# Quality factor of exchange oscillations under exponential exchange control

A singlet-triplet qubit stores one qubit in two spins, and its exchange energy $J$ sets how fast the two spin states turn into each other. A gate-controlled detuning $\varepsilon$ sets $J$, so a detuning error becomes a frequency error. The quality factor $Q$ counts the oscillation periods that fit into the decay time. For exponential control it is

$$
Q=\frac{\varepsilon_0}{\sqrt2\,\pi s},
$$

where $\varepsilon_0$ is the detuning change that multiplies $J$ by $\mathrm e$, and $s$ is the standard deviation of the detuning noise. The derivation below starts from two holes in a germanium double dot and obtains this result in the limit of small $s/\varepsilon_0$.

## 1. Premises and conventions

1. Each dot holds one hole in its lowest Kramers doublet. The doublet is described as a pseudospin one-half, with Pauli matrices $\boldsymbol\sigma_1$ and $\boldsymbol\sigma_2$ and states $\uparrow$ and $\downarrow$.
2. The exchange coupling is isotropic in these pseudospins. $J>0$ is an energy, namely the triplet energy minus the singlet energy.
3. The Zeeman energies of the two dots are equal during the exchange pulse, and there is no magnetic noise. Section 7 relaxes the first half of this premise.
4. The exchange follows
$$
J(\varepsilon)=J_0\,\mathrm e^{\varepsilon/\varepsilon_0},\qquad J_0>0,\quad \varepsilon_0>0 .
$$
5. The noise is quasi-static: in each run the detuning is $\varepsilon+\delta$, with $\delta$ constant during the run. From run to run, $\delta$ follows a Gaussian distribution with mean zero and standard deviation $s$.
6. Pulse edges, preparation and readout are ideal.

The detuning is treated as an energy. If it is a gate voltage instead, $\varepsilon_0$ and $s$ are both voltages and their ratio has the same meaning. The symbol $\varepsilon_0$ is a control scale here, not the vacuum permittivity.

A period means the nominal period $h/J(\varepsilon)$ at the set point. The decay time $T_d$ is the time at which the amplitude of the run-averaged oscillation first falls to $1/\mathrm e$ of its initial value. Therefore

$$
Q=\frac{T_d}{h/J(\varepsilon)}=\frac{J(\varepsilon)\,T_d}{h}.
$$

## 2. From two holes to one oscillation

With isotropic exchange the Hamiltonian is

$$
H=\frac J4\left(\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2-1\right).
$$

The product $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2$ equals $-3$ in the singlet and $+1$ in each triplet. The singlet energy is thus $-J$ and the triplet energy is $0$, which agrees with the sign convention for $J$.

The qubit uses the two states

$$
|S\rangle=\frac{|\uparrow\downarrow\rangle-|\downarrow\uparrow\rangle}{\sqrt2},\qquad
|T_0\rangle=\frac{|\uparrow\downarrow\rangle+|\downarrow\uparrow\rangle}{\sqrt2}.
$$

A Zeeman energy common to both dots multiplies $\sigma_{1z}+\sigma_{2z}$. This operator gives zero on both qubit states, so the common field drops out.

Prepare $|\uparrow\downarrow\rangle=(|S\rangle+|T_0\rangle)/\sqrt2$ and switch on $J$ for a time $t$. The singlet part acquires the factor $\mathrm e^{\mathrm iJt/\hbar}$, and the triplet part stays unchanged:

$$
|\psi(t)\rangle=\frac{\mathrm e^{\mathrm iJt/\hbar}|S\rangle+|T_0\rangle}{\sqrt2}.
$$

The probability of finding the initial state again is

$$
P(t)=\left|\frac{\mathrm e^{\mathrm iJt/\hbar}+1}{2}\right|^2
=\frac12\left[1+\cos\frac{Jt}{\hbar}\right].
$$

The oscillation has frequency $J/h$. In a single run it has no decay, because $J$ is constant during that run. The decay comes from averaging over runs.

## 3. From detuning error to phase error

In a run with detuning error $\delta$, the exponential law gives

$$
J(\varepsilon+\delta)=J(\varepsilon)\,\mathrm e^{\delta/\varepsilon_0}.
$$

Introduce three dimensionless quantities:

$$
r=\frac{s}{\varepsilon_0},\qquad z=\frac{\delta}{s},\qquad
\theta=\frac{J(\varepsilon)t}{\hbar}.
$$

Here $r$ is the relative noise strength, $z$ is a Gaussian variable with mean zero and variance one, and $\theta$ is the nominal phase. The phase in one run is $\theta\,\mathrm e^{rz}$. With angle brackets for the average over $z$, the measured probability is

$$
\overline P=\frac12\left[1+\operatorname{Re}A(\theta)\right],\qquad
A(\theta)=\left\langle \mathrm e^{\mathrm i\theta\exp(rz)}\right\rangle .
$$

The modulus $|A|$ is the oscillation amplitude relative to its initial value, since $A(0)=1$.

For small $r$, expand the exponential to first order:

$$
\theta\,\mathrm e^{rz}\approx\theta+\theta r z .
$$

The first term is the intended phase. The second is a Gaussian phase error with standard deviation $\theta r$. Section 5 bounds the effect of the omitted terms.

## 4. The Gaussian average

Write $u=\theta r$. The linearized amplitude is

$$
A_{\rm lin}=\mathrm e^{\mathrm i\theta}\left\langle\mathrm e^{\mathrm iuz}\right\rangle
=\mathrm e^{\mathrm i\theta}F(u),\qquad
F(u)=\int_{-\infty}^{\infty}g(z)\cos(uz)\,dz,
$$

with $g(z)=\mathrm e^{-z^2/2}/\sqrt{2\pi}$. The sine part vanishes because $g$ is even and the sine is odd.

To evaluate $F$, differentiate with respect to $u$ and use $zg=-g'$:

$$
F'(u)=-\int_{-\infty}^{\infty}z\,g\sin(uz)\,dz
=\int_{-\infty}^{\infty}g'\sin(uz)\,dz .
$$

Integrate by parts. The boundary terms vanish because $g$ tends to zero at both ends, which leaves

$$
F'(u)=-u\int_{-\infty}^{\infty}g\cos(uz)\,dz=-uF(u).
$$

Together with $F(0)=1$, this equation has the solution $F(u)=\mathrm e^{-u^2/2}$. Hence

$$
|A_{\rm lin}|=\exp\left(-\frac{\theta^2r^2}{2}\right)
=\exp\left[-\frac12\left(\frac{J(\varepsilon)\,s\,t}{\hbar\varepsilon_0}\right)^2\right].
$$

The envelope is Gaussian in time. It reaches $1/\mathrm e$ when $\theta r=\sqrt2$, so

$$
T_d=\frac{\sqrt2\,\hbar\,\varepsilon_0}{J(\varepsilon)\,s}.
$$

## 5. Why the linear step is justified

The decay time grows as $r$ shrinks, so a small term in the frequency has a long time to act. The omitted phase therefore has to be checked at the decay time itself.

For real phases $a$ and $b$, the chord between two points on the unit circle is no longer than the arc, so $|\mathrm e^{\mathrm ia}-\mathrm e^{\mathrm ib}|\le|a-b|$. Apply this inside the average, with $a$ the full phase and $b$ the linearized one:

$$
|A-A_{\rm lin}|\le\theta\left\langle\left|\mathrm e^{rz}-1-rz\right|\right\rangle .
$$

The exponential lies on or above its tangent, so the expression inside the bars is never negative and the bars may be dropped. The mean of $z$ is zero. The mean of $\mathrm e^{rz}$ follows from completing the square,

$$
rz-\frac{z^2}{2}=\frac{r^2}{2}-\frac{(z-r)^2}{2}
\quad\Longrightarrow\quad
\left\langle\mathrm e^{rz}\right\rangle=\mathrm e^{r^2/2}.
$$

Since two moduli differ by no more than the modulus of the difference,

$$
\Bigl||A|-\mathrm e^{-u^2/2}\Bigr|\le
\theta\left(\mathrm e^{r^2/2}-1\right)
=u\,\frac{\mathrm e^{r^2/2}-1}{r}.
$$

At fixed $u$, the right-hand side tends to zero as $ur/2$ when $r\to0$. It does so uniformly for $0\le u\le2$, a range that contains $u=\sqrt2$.

This also fixes the time of the crossing. Choose any small $\eta>0$. For $u\le\sqrt2-\eta$, the Gaussian exceeds $1/\mathrm e$ by at least a fixed margin, and at $u=\sqrt2+\eta$ it lies below $1/\mathrm e$ by a fixed margin. Once $r$ is small enough, the bound is smaller than both margins. The full amplitude $|A|$ then first crosses $1/\mathrm e$ between $\sqrt2-\eta$ and $\sqrt2+\eta$. Because $\eta$ is arbitrary, the crossing tends to $u=\sqrt2$ as $r\to0$.

## 6. Counting the periods

Insert $T_d$ into the definition of $Q$ and use $h=2\pi\hbar$:

$$
Q=\frac{J(\varepsilon)}{2\pi\hbar}\,
\frac{\sqrt2\,\hbar\,\varepsilon_0}{J(\varepsilon)\,s}
=\frac{\varepsilon_0}{\sqrt2\,\pi s}.
$$

The set-point exchange cancels. A larger $J$ shortens the period by some factor, and it shortens the decay time by the same factor. Raising $J$ makes the gate faster but leaves the number of periods unchanged. At fixed noise, $Q$ rises in proportion to $\varepsilon_0$; at fixed $\varepsilon_0$, halving $s$ doubles $Q$.

The envelope can be written in terms of the number of elapsed periods $n=\theta/(2\pi)$. Since $r=1/(\sqrt2\,\pi Q)$,

$$
|A_{\rm lin}|=\exp\left[-\frac{(2\pi n)^2r^2}{2}\right]
=\exp\left[-\left(\frac nQ\right)^2\right].
$$

This form converts a value of $Q$ directly into the amplitude left after a chosen number of periods.

## 7. What the independence from J relies on

### The control law

Let the oscillation energy be a general positive function $\Omega(\varepsilon)$, twice continuously differentiable near the set point, with $\Omega'\ne0$. The linear phase error after time $t$ has standard deviation $|\Omega'|st/\hbar$. Setting it equal to $\sqrt2$ and counting periods of length $h/\Omega$ gives, to leading order in small $s$,

$$
Q_\Omega=\frac{\Omega}{\sqrt2\,\pi s\,|\Omega'|}.
$$

The quadratic phase term has a mean size proportional to $s^2t$. At the decay time $t$ is proportional to $1/s$, so this term vanishes in proportion to $s$. The probability that $\delta$ leaves a fixed neighbourhood of the set point also tends to zero.

For $\Omega=J$ with $J'>0$, demand that $Q_\Omega$ be the same at every set point in an interval. Then $J'/J=d\ln J/d\varepsilon$ must be constant there, and integration returns an exponential. At constant $s$, independence from $J$ is thus equivalent to exponential control.

### A constant Zeeman difference

Now let the Zeeman energies of the dots differ by a constant, noise-free amount $b$. In the basis $|\uparrow\downarrow\rangle,|\downarrow\uparrow\rangle$, with Pauli matrices $\tau_x,\tau_z$, the Hamiltonian is

$$
H=-\frac J2+\frac J2\tau_x+\frac b2\tau_z .
$$

The level splitting is $\Omega=\sqrt{J^2+b^2}$. Because $(J\tau_x+b\tau_z)^2=\Omega^2$, the evolution operator is, up to a phase factor,

$$
U=\cos\frac{\Omega t}{2\hbar}
-\mathrm i\,\frac{J\tau_x+b\tau_z}{\Omega}\sin\frac{\Omega t}{2\hbar}.
$$

Starting from $|\uparrow\downarrow\rangle$, the return probability is the squared modulus of the upper diagonal element:

$$
P(t)=1-\frac{J^2}{\Omega^2}\sin^2\frac{\Omega t}{2\hbar}.
$$

The contrast has fallen from $1$ to $C=J^2/\Omega^2$. The exponential law gives $J'=J/\varepsilon_0$, so

$$
\Omega'=\frac{JJ'}{\Omega}=\frac{J^2}{\Omega\,\varepsilon_0},\qquad
Q_\Omega=\frac{\varepsilon_0}{\sqrt2\,\pi s}\left(1+\frac{b^2}{J^2}\right).
$$

The noise also changes $C$ from run to run, but this change is proportional to $s$ and vanishes in the same limit. The number of periods now depends on $J$. Its product with the contrast does not:

$$
C\,Q_\Omega=\frac{\varepsilon_0}{\sqrt2\,\pi s}.
$$

The extra periods gained from a Zeeman difference are paid for by an equal factor in contrast. For $b=0$ the contrast is $1$, and the result of Section 6 returns.

## 8. Numerical illustration: a germanium hole qubit

Consider a model germanium double dot that meets the premises of Section 1, with equal Zeeman energies and no magnetic noise. Its assumed exchange scale is $\varepsilon_0=$ 0.5 meV, and its assumed detuning noise is $s=$ 0.01 meV. The results below belong to this model.

**Relative noise and quality factor.** The ratio is $r=s/\varepsilon_0=$ 0.0200, which gives

$Q=1/(\sqrt2\,\pi r)=$ 11.3.

**Two operating points.** Choose two set points by their exchange frequencies $J/h$. The decay time follows from $T_d=\sqrt2\,\hbar\varepsilon_0/(Js)$.

| $J/h$ (s$^{-1}$) | Period $h/J$ (ns) | Decay time $T_d$ (ns) | Periods $JT_d/h$ |
|---|---|---|---|
| 2 × 10⁷ | 50 | 563 | 11.3 |
| 10⁸ | 10 | 113 | 11.3 |

Moving from the first set point to the second takes a detuning step $\varepsilon_0\ln(J_2/J_1)=$ 0.805 meV. Both times shrink by the same factor, and the number of periods stays the same.

**Amplitude after five periods.** The linearized envelope $\exp[-(n/Q)^2]$ with $n=5$ gives 0.821 of the initial amplitude.

The linearized amplitude $|A_{\rm lin}|$ is plotted against the number of elapsed periods $n$ for detuning noise $s$ of 0.005, 0.01 and 0.02 meV, with $\varepsilon_0=$ 0.5 meV held fixed. Each curve crosses the line at $1/\mathrm e$ at $n=Q$, and each halving of $s$ moves this crossing to twice as many periods.

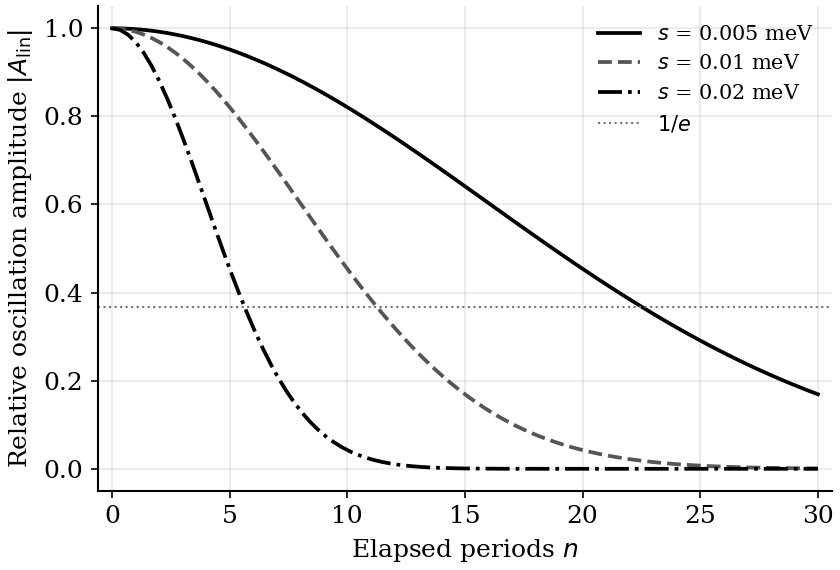

**Check of the linear step.** At the calculated decay time, numerical averaging with the full exponential gives an amplitude of 0.3681, compared with $1/\mathrm e=$ 0.3679. The difference lies within the bound of Section 5, which is 0.0141 at this point.

**Noise target.** To reach $Q=$ 100 with the same $\varepsilon_0$, the detuning noise must be

$s=\varepsilon_0/(\sqrt2\,\pi Q)=$ 0.00113 meV.

This target applies at both operating points, because $J$ does not enter it.